# Archie's law for a particle-filled heat spreader: an error, its trace and its repair

A heat spreader of the diamond-in-aluminium kind is modelled as a metal matrix filled with spherical particles. The volume fraction of particles is $f$, and that of matrix is $\varphi = 1-f$. The particles have come loose: no heat crosses their surfaces. They are then insulating inclusions, whatever they are made of.

**Data.** The spreader has $f=$ 0.4. Its matrix has an assumed thermal conductivity $k_h$ of 200 W/(m K) and an assumed heat capacity per volume $C_h$ of 2.5 J/(cm³ K). The plate is $L=$ 2 mm thick, and a uniform heat flux $q$ of 100 W/cm² crosses it.

**Wanted.**

1. The effective conductivity $k_e$ and the steady temperature drop $\Delta T = qL/k_e$.
2. The slowest decay time $t_1$ of the temperature after the heating stops, with one face held at the sink temperature and the other insulated.

**Conventions.** The conductivity $k_e$ relates the heat flux, averaged over the whole cross-section, to the mean temperature gradient. The diffusivity of the matrix is $D_h = k_h/C_h$, and that of the composite is $D_e = k_e/C_e$, where $C_e$ is the heat that the composite takes up per total volume and kelvin. The tortuosity $\tau$ is defined by $D_e = D_h/\tau$.

## 1. An attempt that is wrong

**The following solution contains an error, and its final answers are wrong.** Read it with a pencil and mark the line you distrust.

> **Line 1.** Replace a small fraction $\delta$ of a uniform medium by insulating spheres. Heat transport falls by the factor $1-\tfrac32\delta$.
>
> **Line 2.** Repeat this $N$ times, each time replacing a fraction $\delta$ of the composite present. The matrix fraction becomes $\varphi=(1-\delta)^N$, and transport has fallen by
> $$\Gamma=\left(1-\tfrac32\delta\right)^N\;\to\;\varphi^{3/2}\qquad(N\to\infty,\ \varphi\ \text{fixed}).$$
>
> **Line 3.** The factor $\Gamma$ describes how the detours around the particles slow the heat down. Hence $D_e=\Gamma D_h$ and $\tau=1/\Gamma=\varphi^{-3/2}$.
>
> **Line 4.** The sealed particles take up no heat, so $C_e=\varphi C_h$. The conductivity is
> $$k_e=C_eD_e=\varphi\,C_h\,\varphi^{3/2}D_h=\varphi^{5/2}k_h .$$
>
> **Line 5.** In numbers, $k_e$ is 55.8 W/(m K) and the temperature drop is 35.9 K. With $t_1=4L^2/(\pi^2D_e)$ the decay time is 43.6 ms. **(Wrong answers.)**

**Stop and predict.** Line 4 gives a power law in $\varphi$. What slope does it have at small $f$, and which earlier line fixes what that slope should be?

## 2. The symptom

Expand the result of line 4 for small $f$:

$$\frac{k_e}{k_h}=(1-f)^{5/2}=1-\tfrac52 f+\dots$$

Now return to line 1 and apply it once, to the pure matrix. Then $\delta=f$, and the conductivity must be

$$\frac{k_e}{k_h}=1-\tfrac32 f+\dots$$

The attempt contradicts its own starting point. At $f=$ 0.02 the single-sphere rule gives $k_e/k_h=$ 0.9700, while line 4 gives 0.9507. Interactions between particles cannot account for this, because the two slopes differ at first order in $f$.

The excess slope is a clue. The two slopes differ by exactly $-1$, which is the slope of one extra factor $\varphi=1-f$.

**Stop and predict.** The attempt writes the factor $\varphi$ openly once, in line 4. Where else is a factor $\varphi$ already contained?

## 3. The faulty line

The error is in **line 3**.

The factor in line 1 is a ratio of *conductivities*. It compares heat fluxes averaged over the whole cross-section, including the parts occupied by particles. The loss of conducting volume is therefore already in $\Gamma$. Line 3 reads $\Gamma$ as a ratio of *diffusivities*, and line 4 then multiplies by $\varphi$ for the lost volume a second time.

A geometry without detours shows the mistake plainly. Let the sealed particles be flat layers parallel to the heat flow.

**Stop and predict.** What are $k_e$, $C_e$, $D_e$ and $\tau$ for these layers?

The gradient in the matrix layers equals the applied gradient, and they fill a fraction $\varphi$ of the cross-section. So $k_e=\varphi k_h$. The heat taken up per volume is $C_e=\varphi C_h$. The quotient is $D_e=D_h$, and the tortuosity is $\tau=1$, as it should be for straight paths.

Line 3 would instead take $\Gamma=\varphi$ and report $\tau=1/\varphi>1$ for paths that do not bend. Line 4 would then give $\varphi^2k_h$ in place of $\varphi k_h$.

## 4. The mended derivation

The derivation is done for particles of any conductivity $k_i\neq k_h$ and for dimension $d\ge 2$. Spheres have $d=3$; long parallel circular cylinders with heat flowing across them have $d=2$. Sealed particles follow as a limit.

### Step 1: one sphere

Place a sphere of radius $a$ and conductivity $k_i$ in a uniform medium of conductivity $k$. Far away, the temperature is $T=Gx$ with $x=r\cos\theta$. Steady heat flow requires $\nabla^2T=0$ in each region. The functions $r\cos\theta$ and $r^{1-d}\cos\theta$ both satisfy this, so try

$$T_{\text{out}}=G\left(r+\beta a^d r^{1-d}\right)\cos\theta,\qquad T_{\text{in}}=A\,r\cos\theta .$$

**Stop and predict.** Two conditions at $r=a$ fix $\beta$ and $A$. Which ones?

For a surface without thermal resistance they are continuity of temperature and of normal heat flux:

$$A=G(1+\beta),\qquad k_iA=kG\left[1-(d-1)\beta\right].$$

Their solution is

$$\beta=\frac{k-k_i}{k_i+(d-1)k},\qquad A=\frac{d\,k}{k_i+(d-1)k}\,G .$$

### Step 2: a small fraction of spheres

Let such spheres fill a small fraction $\delta$ of the volume, so thinly that each sees the applied gradient $G$. The mean flux is that of a uniform medium $k$ plus a correction from inside the spheres:

$$\langle q_x\rangle=-k\,\langle\partial_xT\rangle-(k_i-k)\,\delta A .$$

The correction already contains the factor $\delta$, so to first order in $\delta$ the gradient $G$ in it may be replaced by the mean gradient. The conductivity therefore changes by

$$dk=d\,k\,\frac{k_i-k}{k_i+(d-1)k}\;\delta ,$$

where the $d$ in front of $k$ on the right is the dimension. For $k_i=0$ and $d=3$ this is $dk=-\tfrac32k\,\delta$, which confirms line 1 and identifies it as a statement about conductivity.

The limit $k_i=0$ also covers the loose particles. In both cases the surrounding medium meets a surface with zero normal flux, so its temperature field and the heat flow through it are the same.

### Step 3: from one step to the next

Take the composite with particle fraction $f$ and treat it as a uniform medium of conductivity $k(f)$. This premise calls for new spheres that are large compared with those already present. Replace a fraction $\delta$ of the composite by new spheres.

**Stop and predict.** Does $f$ grow by $\delta$, by less, or by more?

The replaced portion already contained particles. The new fraction is $f(1-\delta)+\delta$, so

$$df=(1-f)\,\delta,\qquad \delta=\frac{df}{1-f}.$$

With $f>0$ the growth is less than $\delta$. Insertion into step 2 gives the differential effective-medium equation:

$$\frac{k_i+(d-1)k}{d\,k\,(k_i-k)}\,dk=\frac{df}{1-f}.$$

### Step 4: integrate

Split the left side into partial fractions:

$$\frac{k_i+(d-1)k}{d\,k\,(k_i-k)}=\frac{1}{d\,k}+\frac{1}{k_i-k}.$$

Integrate from $k=k_h$ at $f=0$ to $k=k_e$ at $f$:

$$\frac1d\ln\frac{k_e}{k_h}-\ln\frac{k_i-k_e}{k_i-k_h}=-\ln(1-f).$$

Change the sign and take the exponential:

$$\boxed{\;\frac{k_i-k_e}{k_i-k_h}\left(\frac{k_h}{k_e}\right)^{1/d}=1-f\;}$$

**Stop and predict.** What remains for $k_i=0$, and what for $k_i\to\infty$?

For insulating inclusions the first fraction becomes $k_e/k_h$, so $(k_e/k_h)^{1-1/d}=1-f$ and

$$k_e=k_h(1-f)^{d/(d-1)} .$$

This is Archie's law, $k_e=k_h\varphi^m$, with exponent $m=d/(d-1)$. Spheres have $m=\tfrac32$. For perfectly conducting inclusions the first fraction tends to 1, and

$$k_e=k_h(1-f)^{-d}.$$

### Step 5: diffusivity and tortuosity, with the volume counted once

Suppose the temperature varies slowly over distances comparable with the particle size, and slowly enough in time for the steady $k_e$ to apply at each moment. The sealed particles take up no heat. Conservation of energy then reads

$$\varphi C_h\,\frac{\partial T}{\partial t}=k_e\,\frac{\partial^2T}{\partial x^2}.$$

**Stop and predict.** Which power of $\varphi$ belongs to $D_e$ for spheres?

Divide the conductivity by the heat capacity:

$$D_e=\frac{k_e}{\varphi C_h}=\frac{\varphi^{3/2}k_h}{\varphi C_h}=\varphi^{1/2}D_h,\qquad \tau=\varphi^{-1/2}.$$

One factor $\varphi$ cancels: there is less matrix to carry the heat, but also less matrix to be heated. The corrected line 3 is thus $\tau=\varphi/\Gamma$ instead of $1/\Gamma$. Line 4, which was sound in itself, now returns

$$k_e=\frac{\varphi k_h}{\tau}=\varphi^{3/2}k_h ,$$

with the slope $-\tfrac32$ that line 1 demands.

### Step 6: the decay time

Let $x=0$ be the insulated face and $x=L$ the face at the sink temperature $T_0$. The slowest mode is

$$T-T_0\propto\cos\frac{\pi x}{2L}\;e^{-t/t_1},\qquad t_1=\frac{4L^2}{\pi^2D_e}.$$

It has zero slope at $x=0$ and vanishes at $x=L$. Line 5 used the correct formula with a wrong $D_e$.

## 5. The size of the error

**Stop and predict.** Before reading the table, find the ratio of the wrong to the right value for $k_e$, $\Delta T$ and $t_1$.

The wrong conductivity is $\varphi$ times the right one. The same holds for $D_e$. Since $\Delta T$ and $t_1$ vary as $1/k_e$ and $1/D_e$, they come out too large by the factor $1/\varphi$.

| Quantity for the model spreader | Wrong | Right | Wrong/right |
|---|---|---|---|
| $k_e$ in W/(m K) | 55.8 | 93.0 | 0.600 |
| $\tau$ | 2.15 | 1.29 | 1.67 |
| $\Delta T$ in K | 35.9 | 21.5 | 1.67 |
| $t_1$ in ms | 43.6 | 26.2 | 1.67 |

The conductivity is underestimated by the relative amount $1-\varphi=f$, here 40 percent. This relative error depends on neither $k_h$ nor $C_h$, so the assumed values do not affect it.

The right and the wrong conductivity of the matrix with sealed spheres, both relative to $k_h$, are compared here with the single-sphere rule $1-\tfrac32f$ as the particle fraction $f$ varies. The right curve leaves $f=0$ along the straight line of that rule and bends above it only at larger $f$, while the wrong curve starts out too steeply.

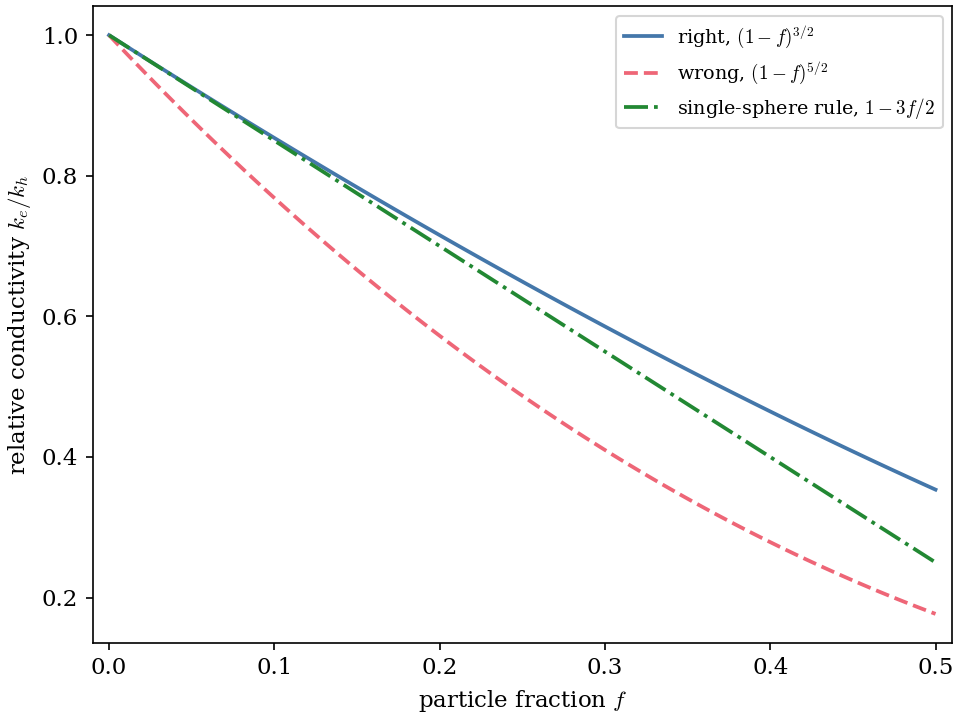

## 6. Check yourself

**Problem 1.** The matrix is to keep at least half its conductivity after all particles have come loose. What is the largest permitted $f$, and what would the faulty law have permitted?

*Answer.* Set $(1-f)^{3/2}=\tfrac12$. This gives $f=1-2^{-2/3}=$ 0.370. The faulty law gives $f=1-2^{-2/5}=$ 0.242, a smaller loading than the condition permits.

**Problem 2.** Replace the spheres by long parallel cylinders, sealed as before, with heat flowing across them. Find $k_e$ and $\tau$.

*Answer.* With $d=2$ the exponent is $m=2$, so $k_e=\varphi^2k_h$. Division by $\varphi C_h$ gives $D_e=\varphi D_h$ and $\tau=1/\varphi$. Counting the volume twice would give $\varphi^3k_h$.

**Problem 3.** The spherical particles are now perfectly bonded, without any thermal resistance at their surfaces, and have an assumed conductivity $k_i$ of 1000 W/(m K). Does the particle filling raise or lower $k_e$? Can the result be written as $\varphi k_h/\tau$ with $\tau$ as a measure of detours?

*Answer.* Here $k_i>k_h$, so $dk>0$ in every step and $k_e$ rises. The boxed equation with $d=3$ must be solved numerically. At $f=$ 0.4 it gives $k_e=$ 397 W/(m K), or 1.98 times the matrix value. Perfect conductors would give the factor $\varphi^{-3}=$ 4.63. Forcing the result into the form $\varphi k_h/\tau$ yields $\tau=$ 0.302. A value below 1 cannot describe a path lengthened by detours: heat now also flows through the particles, and $\varphi$ no longer counts the whole conducting volume.